Dear colleague,

The force that belongs to a total energy in the random phase approximation (RPA) has the Hellmann--Feynman form with a corrected electron density, and one linear equation gives that correction for all atoms. I derive this for a crystal and then solve a two-site model of the interlayer force in hexagonal boron nitride, in which you can check the formula against the slope of the energy.

\paragraph{The general statement.}
Take a spin-unpolarised crystal with a fixed number of electrons and a gap in its Kohn--Sham (KS) spectrum. Energies are per cell, their zero lies in the gap, and $\hbar=1$. The ions at $\tau_I$ act on the electrons through a local potential $V_{\rm ext}(\mathbf r)$, and the basis does not depend on the $\tau_I$. The reference is the self-consistent solution for a density functional $E_{xc}[n]$, with potential $V_{\rm KS}=V_{\rm ext}+V_H+v_{xc}$ and energy
\begin{equation}
E_{\rm KS}=T_s+\int nV_{\rm ext}\,d\mathbf r+E_H+E_{xc}+E_{\rm ion},
\end{equation}
where $T_s$, $E_H$ and $E_{\rm ion}$ are the KS kinetic, Hartree and ion--ion energies. The RPA energy is
\begin{equation}
E=E_{\rm KS}+\Delta E,\qquad \Delta E=E_x+E_c-E_{xc}.
\end{equation}
With the Coulomb interaction $u$, the KS density matrix $\rho$ of one spin and the Green function $G_0(i\omega)=(i\omega-H_{\rm KS})^{-1}$, the Fock exchange and RPA correlation energies follow from
\begin{align}
E_x&=-\iint u(\mathbf r,\mathbf r')\,|\rho(\mathbf r,\mathbf r')|^2\,d\mathbf r\,d\mathbf r',\\
\chi_0(\mathbf r,\mathbf r';i\omega)&=2\int\frac{d\omega'}{2\pi}\,G_0(\mathbf r,\mathbf r';i\omega'+i\omega)\,G_0(\mathbf r',\mathbf r;i\omega'),\label{bubble}\\
E_c&=\int_0^\infty\frac{d\omega}{2\pi}\,{\rm Tr}\left\{\ln[1-\chi_0(i\omega)u]+\chi_0(i\omega)u\right\}.\label{ec}
\end{align}
Frequency integrals without limits cover the real axis, the factor 2 counts spin, and $\chi_0$ without an argument is the static response.

Since $E_{\rm KS}$ is stationary in the density, its derivative with respect to $\tau_I$ comes from $E_{\rm ion}$ and from the explicit change of $V_{\rm ext}$. The remainder $\Delta E$ is built from the orbitals and levels of $V_{\rm KS}$, so its change is
\begin{equation}
\delta\Delta E=\int\Delta n_0\,\delta V_{\rm KS}\,d\mathbf r,\qquad
\Delta n_0(\mathbf r)=\frac{\delta\Delta E}{\delta V_{\rm KS}(\mathbf r)}.
\end{equation}
Self-consistency requires $\delta V_{\rm KS}=\delta V_{\rm ext}+K\chi_0\,\delta V_{\rm KS}$, where $K=u+\delta^2E_{xc}/\delta n\,\delta n$ is the static Hartree-exchange-correlation kernel of the reference functional. I assume that $1-K\chi_0$ is invertible. Both $K$ and $\chi_0$ are symmetric, so the inverse can be transposed from $\delta V_{\rm ext}$ onto $\Delta n_0$. With $F_I^{\rm ion}=-\partial E_{\rm ion}/\partial\tau_I$ the force is
\begin{equation}
F_I=F_I^{\rm ion}-\int(n+\Delta n)\,\frac{\partial V_{\rm ext}}{\partial\tau_I}\,d\mathbf r,\qquad
(1-\chi_0K)\,\Delta n=\Delta n_0.\label{force}
\end{equation}
The equation for $\Delta n$ contains no atom index, so one solution serves all atoms. The interlayer force is the sum of the normal components of $F_I$ over the atoms of one layer.

To find $\Delta n_0$, introduce the screened interaction $W=(1-u\chi_0)^{-1}u$ at each frequency. Varying Eq.~\eqref{ec} gives $\delta E_c=-\int_0^\infty(d\omega/2\pi)\,{\rm Tr}[(W-u)\,\delta\chi_0]$. The two Green functions in Eq.~\eqref{bubble} contribute equally, and adding the variations of $E_x$ and $E_{xc}$ gives $\delta\Delta E=2\int(d\omega/2\pi)\,{\rm Tr}[(\Sigma_{GW}-v_{xc})\,\delta G_0]$. Here $\Sigma_{GW}=\Sigma_x+\Sigma_c$, with
\begin{equation}
\Sigma_x=-u\rho,\qquad
\Sigma_c(i\omega)=-\int\frac{d\omega'}{2\pi}\,G_0(i\omega+i\omega')\,[W(i\omega')-u],\label{sigma}
\end{equation}
and the products in Eq.~\eqref{sigma} are taken point by point in $(\mathbf r,\mathbf r')$. Inserting $\delta G_0=G_0\,\delta V_{\rm KS}\,G_0$ yields
\begin{equation}
\Delta n_0(\mathbf r)=2\int\frac{d\omega}{2\pi}\,\big[G_0(\Sigma_{GW}-v_{xc})G_0\big](\mathbf r,\mathbf r;i\omega).\label{dn0}
\end{equation}
The term with $v_{xc}$ equals $-\chi_0v_{xc}$. The RPA optimised effective potential (OEP) is defined by $\chi_0v_{xc}=\delta(E_x+E_c)/\delta V_{\rm KS}$, so for this potential $\Delta n_0=0$ and the force follows from $n$ alone.

\paragraph{The two-site model.}
On a single site the electron number fixes the density, so two sites are the least that can respond. I represent two facing layers by a boron-like site B in one and a nitrogen-like site N in the other. Each cell holds one such pair with two electrons, and different pairs are uncoupled. The sites are joined by a hopping $t>0$, and the interaction is $u_{ij}=U\delta_{ij}$ with $U>0$, for either spin.

The layer distance $d$ enters through $E_{\rm ion}$ and through the external potential, which is $+w(d)$ on B and $-w(d)$ on N. The mean of the two site potentials adds a state-independent energy, which I count in $E_{\rm ion}$. Both $t$ and $U$ are independent of $d$, as the premises of a fixed basis and a local $V_{\rm ext}$ demand.

In the basis (B, N), with the zero of energy midway between the levels,
\begin{equation}
H_{\rm KS}=\begin{pmatrix}v&-t\\-t&-v\end{pmatrix},\qquad
\varepsilon=\sqrt{t^2+v^2},\qquad s=\frac v\varepsilon,\qquad c=\frac t\varepsilon.
\end{equation}
The levels are $\pm\varepsilon$, and the lower one is doubly occupied. I describe a density by its difference $m=n_{\rm B}-n_{\rm N}$, so that its energy in the external potential is $mw$. The occupied orbital gives $m=-2s$ and $T_s=-2t^2/\varepsilon$. With $z_{\rm B}=1$ and $z_{\rm N}=-1$, Eq.~\eqref{bubble} becomes $\chi_{0,ij}=z_iz_j\,\chi(i\omega)/4$, where
\begin{equation}
\chi(i\omega)=-\frac{8t^2}{\varepsilon\,(\omega^2+4\varepsilon^2)},\qquad
\chi\equiv\chi(0)=\frac{dm}{dv}=-\frac{2c^2}{\varepsilon}.
\end{equation}
The Hartree and exchange energies are
\begin{equation}
E_H=U+\frac{Um^2}{4},\qquad E_x=-\frac U2-\frac{Um^2}{8}.
\end{equation}
The nonzero eigenvalue of $\chi_0(i\omega)u$ is $U\chi(i\omega)/2$, and $1-U\chi(i\omega)/2=(\omega^2+\Omega^2)/(\omega^2+4\varepsilon^2)$ defines the RPA excitation energy $\Omega$. Equation~\eqref{ec} then integrates to
\begin{equation}
E_c=\frac{\Omega-2\varepsilon}{2}-\frac{Uc^2}{2},\qquad
\Omega^2=4\varepsilon^2+\frac{4Ut^2}{\varepsilon}.\label{ecmodel}
\end{equation}

For the reference I choose the local functional $E_{xc}=-(aU/4)(n_{\rm B}^2+n_{\rm N}^2)=aE_x$, with a constant $0\le a\le1$. The value $a=0$ is a Hartree reference and $a=1$ a Hartree-plus-exchange reference. The kernel is $K_{ij}=2\kappa\,\delta_{ij}$ with $\kappa=U(2-a)/4$, and self-consistency reads $v=w+\kappa m$, or
\begin{equation}
w=v+\frac{2\kappa v}{\varepsilon},\qquad \frac{dw}{dv}=1-\chi\kappa>1.\label{scf}
\end{equation}
Each $w$ therefore has one solution $v$, and all quantities are explicit functions of $v$.

\paragraph{The slope of the energy.}
I first differentiate the energy without using Eq.~\eqref{force}. Its electronic part is
\begin{equation}
E_{\rm el}=E-E_{\rm ion}=-\frac{2t^2}{\varepsilon}+mw+\frac U2+\frac{Um^2}{8}+E_c.\label{etot}
\end{equation}
Since $dT_s/dv=-v\chi$, the derivative along the self-consistent curve~\eqref{scf} is
\begin{equation}
\frac{dE_{\rm el}}{dv}=m\frac{dw}{dv}+\Big(w-v+\frac{Um}{4}\Big)\chi+\frac{dE_c}{dv}.
\end{equation}
With $w-v=-\kappa m$ the middle term becomes $(a-1)Usc^2/\varepsilon$. For the last term I use $d\varepsilon/dv=s$ and eliminate $U$ by $Uc^2=(\Omega^2-4\varepsilon^2)/4\varepsilon$:
\begin{equation}
\frac{dE_c}{dv}=\frac{s\,(\Omega-2\varepsilon)^2(\Omega+3\varepsilon)}{4\varepsilon^2\Omega}
=\frac{Usc^2}{\varepsilon}\,(1-a_*),\qquad
a_*=\frac{\varepsilon\,(\Omega+6\varepsilon)}{\Omega\,(\Omega+2\varepsilon)}.\label{dec}
\end{equation}
Dividing by $dw/dv$ gives the force $F=-dE/dd$, counted positive when it pushes the layers apart. With $w'=dw/dd$,
\begin{equation}
F=F^{\rm ion}-\left[m+\frac{Usc^2\,(a-a_*)}{\varepsilon\,(1-\chi\kappa)}\right]w'.\label{direct}
\end{equation}

\paragraph{The same force from the self-energy.}
Now I evaluate Eqs.~\eqref{dn0} and \eqref{force} in the model. A uniform shift of $V_{\rm KS}$ leaves $\Delta E$ unchanged, so $\Delta n_0$ carries no net charge and has the form $\Delta n_{0,i}=z_i\,\Delta m_0/2$. With the matrix $Z={\rm diag}(1,-1)$,
\begin{equation}
\Delta m_0=2\int\frac{d\omega}{2\pi}\,{\rm tr}\big[Z\,G_0(\Sigma_x+\Sigma_c-v_{xc})G_0\big].
\end{equation}
Apart from a constant, the static part is $\Sigma_x-v_{xc}=(a-1)(Um/4)\,Z$. It acts as a local potential and contributes $\chi\,(a-1)Um/4=(a-1)Usc^2/\varepsilon$.

The dynamic part of the screened interaction has a single mode,
\begin{equation}
(W-u)_{ij}=z_iz_j\,\frac{(U/2)^2\chi(i\omega)}{1-U\chi(i\omega)/2}
=-z_iz_j\,\frac{2\Omega g^2}{\omega^2+\Omega^2},\qquad g^2=\frac{U^2t^2}{\varepsilon\Omega}.
\end{equation}
If $P_-$ and $P_+$ project on the lower and upper level, Eq.~\eqref{sigma} gives
\begin{equation}
\Sigma_c(i\omega)=g^2\,Z\left[\frac{P_-}{i\omega+\varepsilon+\Omega}+\frac{P_+}{i\omega-\varepsilon-\Omega}\right]Z.
\end{equation}
In the basis of the levels, with a suitable choice of orbital signs, $Z_{--}=-s$, $Z_{++}=s$ and $Z_{-+}=Z_{+-}=c$. The matrix $R=\int(d\omega/2\pi)\,G_0\Sigma_cG_0$ follows by residues. With $D=\Omega+2\varepsilon$,
\begin{equation}
R_{++}=-R_{--}=\frac{g^2c^2}{D^2},\qquad R_{-+}=R_{+-}=\frac{g^2sc}{\varepsilon D}.
\end{equation}
The diagonal elements move occupation from the lower level to the upper one, and the off-diagonal elements mix the two orbitals. Together they contribute
\begin{equation}
2\,{\rm tr}(ZR)=\frac{4sc^2g^2(\Omega+3\varepsilon)}{\varepsilon D^2}.
\end{equation}
Substituting $Ut^2=\varepsilon(\Omega-2\varepsilon)D/4$ turns this into $dE_c/dv$ of Eq.~\eqref{dec}. The static and dynamic parts thus add up to
\begin{equation}
\Delta m_0=\frac{Usc^2}{\varepsilon}\,(a-a_*).\label{dm0}
\end{equation}
The vector $z_i$ is an eigenvector of $\chi_0K$ with eigenvalue $\chi\kappa$, so the linear equation in~\eqref{force} reduces to one division:
\begin{equation}
\Delta m=\frac{\Delta m_0}{1-\chi\kappa},\qquad F=F^{\rm ion}-(m+\Delta m)\,w'.\label{result}
\end{equation}
This is Eq.~\eqref{direct}, for every $t$, $U$, $w$ and $a$ of the model. Any other coordinate that enters $w$ multiplies the same $m+\Delta m$. The denominator contains $\kappa$, the kernel of the reference, whereas $\Omega$ is set by the bare interaction $U/2$; the two coincide for $a=0$.

\paragraph{The optimised potential.}
The OEP of the model is $+v_{xc}^{\rm OEP}$ on B and $-v_{xc}^{\rm OEP}$ on N, with
\begin{equation}
v_{xc}^{\rm OEP}=\frac1\chi\,\frac{d(E_x+E_c)}{dv}=-a_*\,\frac{Um}{4}.
\end{equation}
It is the reference potential $-aUm/4$ with $a$ replaced by the function $a_*(v)$, and Eq.~\eqref{dm0} then vanishes, as the general statement requires. Its self-consistency condition is
\begin{equation}
w=v+\frac U2\,(2-a_*)\,s.\label{oep}
\end{equation}
The kernel now includes the variation of $a_*$, and $1-\chi\kappa$ is the derivative $dw/dv$ of Eq.~\eqref{oep}.

Because $\Omega>2\varepsilon$, the quantity $1-a_*=(\Omega-2\varepsilon)(\Omega+3\varepsilon)/\Omega D$ is positive, and so $0<a_*<1$. For $w>0$ the correction $\Delta m$ is therefore negative on the Hartree reference and positive on the Hartree-plus-exchange reference.

\paragraph{Numbers.}
I assume the model parameters $t=1$~eV, $U=4$~eV and $w(d)=w_0-\gamma(d-d_0)$, with $w_0=2$~eV and $\gamma=0.5$~eV/\AA. The results belong to this model and are not values for boron nitride. At $d=d_0$ the electronic force per pair is $F-F^{\rm ion}=\gamma(m+\Delta m)$, and $F^{\rm ion}$ is the same for all references. The last row of the table is a central difference of Eq.~\eqref{etot}, with the reference solved anew at $d_0\pm0.001$~\AA.

\begin{center}
\begin{tabular}{lccc}
\hline
 & $a=0$ & $a=1$ & OEP\\
\hline
$v$ (eV) & $0.428$ & $0.775$ & $0.531$\\
$\Omega$ (eV) & $4.409$ & $4.365$ & $4.389$\\
$a_*$ & $0.410$ & $0.503$ & $0.434$\\
$m$ & $-0.786$ & $-1.225$ & $-0.938$\\
$\Delta m_0$ & $-0.501$ & $0.602$ & $0$\\
$1-\chi\kappa$ & $4.110$ & $1.988$ & $2.924$\\
$\Delta m$ & $-0.122$ & $0.303$ & $0$\\
\hline
$\gamma m$ (eV/\AA) & $-0.3931$ & $-0.6125$ & $-0.4689$\\
$\gamma(m+\Delta m_0)$ (eV/\AA) & $-0.6435$ & $-0.3116$ & $-0.4689$\\
$\gamma(m+\Delta m)$ (eV/\AA) & $-0.4540$ & $-0.4611$ & $-0.4689$\\
$-dE_{\rm el}/dd$ (eV/\AA) & $-0.4540$ & $-0.4611$ & $-0.4689$\\
\hline
\end{tabular}
\end{center}

The last two rows agree for each reference, and the electronic force is attractive in all three cases. If you use the KS density alone, the attraction comes out too weak by 13\% for $a=0$ and too strong by 33\% for $a=1$. If you add $\Delta n_0$ but skip the linear solve, the correction is too large by the factor $1-\chi\kappa$, which is 4.11 and 1.99 for these two references.

Across the three references the force from the KS density spreads over 0.22~eV/\AA. The force of Eq.~\eqref{result} spreads over 0.015~eV/\AA, less than a tenth of that. This remaining spread is a difference between the slopes of three energy curves $E(d)$, one for each reference, and Eq.~\eqref{force} gives the slope of each.

The plot below follows the three expressions for the electronic force at $d=d_0$ from the Hartree to the Hartree-plus-exchange reference, with $t=1$~eV, $U=4$~eV, $w_0=2$~eV and $\gamma=0.5$~eV/\AA\ held fixed. The full force $\gamma(m+\Delta m)$ stays close to the OEP value for every $a$, whereas $\gamma m$ and $\gamma(m+\Delta m_0)$ depend strongly on $a$ and err in opposite directions. All three curves meet the OEP value at $a=a_*=0.434$, where the reference potential equals the OEP and $\Delta m_0$ vanishes.

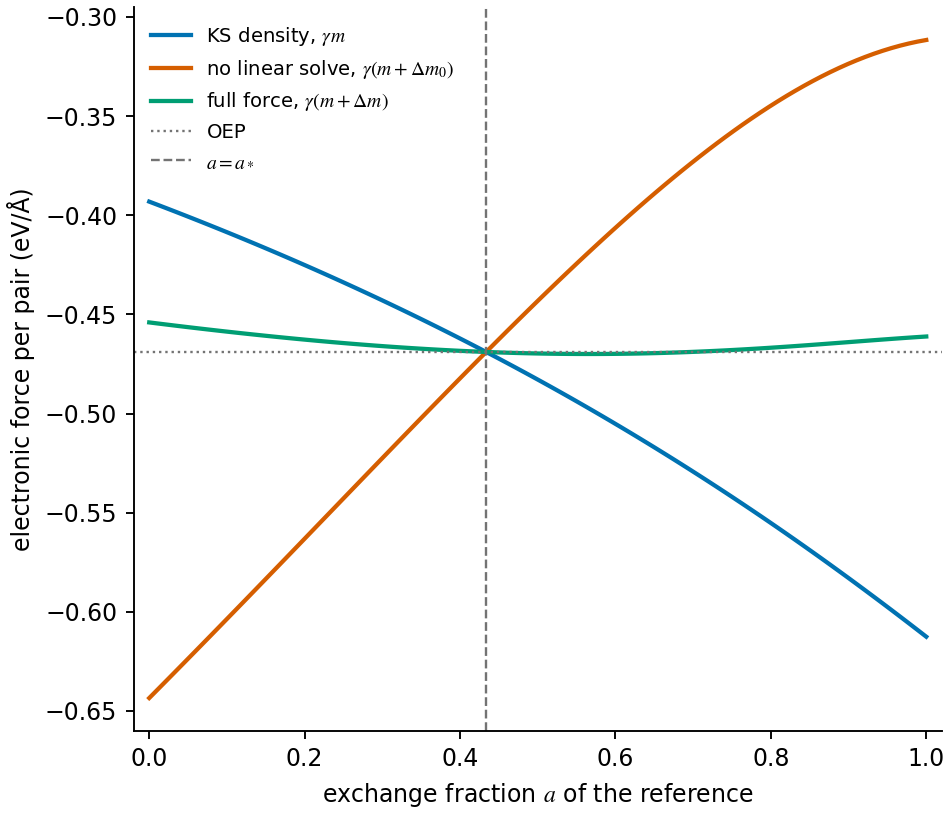

With best regards